# How a P electron feels a point at the nucleus

In hydrogen's 2P states, a Dirac electron has a large component and a small one, $\chi$. Here both come from the Schrödinger wave function, with a point nucleus of infinite mass. They determine how the levels respond to one part of the one-loop self-energy: the logarithmic term of order $\alpha(Z\alpha)^6mc^2$, with $Z=1$. In atomic units, $V=-1/r$ and $W=\nabla^2V=4\pi\delta^3(\mathbf r)$.

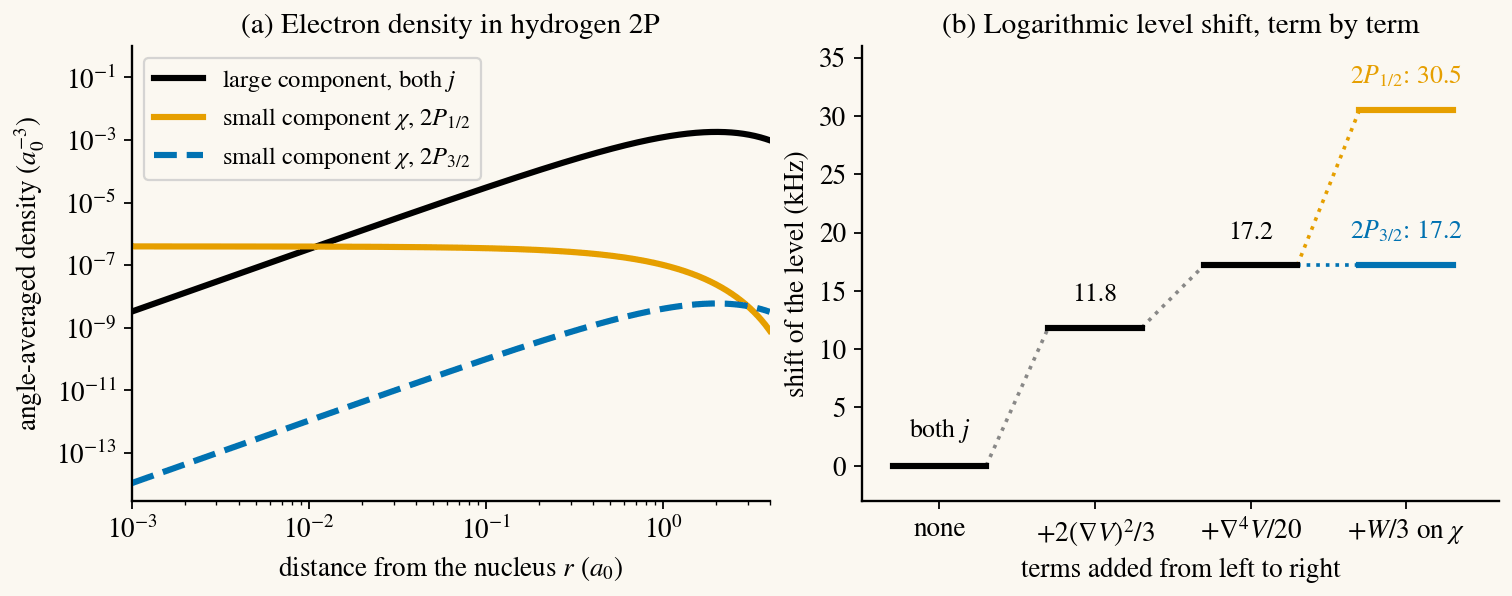

**(a), black curve, left end.** Follow one decade in $r$: the density changes by two. It goes as $r^2$, so $W$ finds nothing at the nucleus. The amplitude, however, goes as $r$ and keeps a finite slope there.

**(a), orange plateau.** $\chi$ is built from the gradient of the large component. For $j=\tfrac12$ it is an s wave, and it inherits that finite slope as a finite density at $r=0$.

**(a), black–orange crossing.** Read its $r$ and multiply by 137. You now have the distance in reduced Compton wavelengths, $\alpha a_0$: a relativistic length has appeared in a hydrogen density plot.

**(a), blue dashes.** They run parallel to black. For $j=\tfrac32$, $\chi$ is a d wave, whose density would ordinarily start as $r^4$; the Coulomb singularity makes it $r^2$. It still vanishes at the nucleus.

**(b), first two rises.** Neither depends on $j$. The $(\nabla V)^2=r^{-4}$ term gathers its value over distances of about $a_0$. The $\nabla^4V$ term is a contact term that senses the large component's slope at the nucleus.

**(b), the fork.** Now $W/3$ acts on $\chi$. Read the orange plateau $\rho$ in (a) and compute

$$\frac{4\alpha^3}{3}\ln(\alpha^{-2})\,\frac{E_h}{h}\,\rho\approx(3.35\times10^7\ \mathrm{kHz}\,a_0^3)\,\rho,$$

where $E_h$ is the hartree and $h$ Planck's constant. Within reading error, this is the height of the orange rise. The same rule, with blue's density at $r=0$, gives the flat branch. A non-logarithmic term of the same order, not included here, would also shift both levels.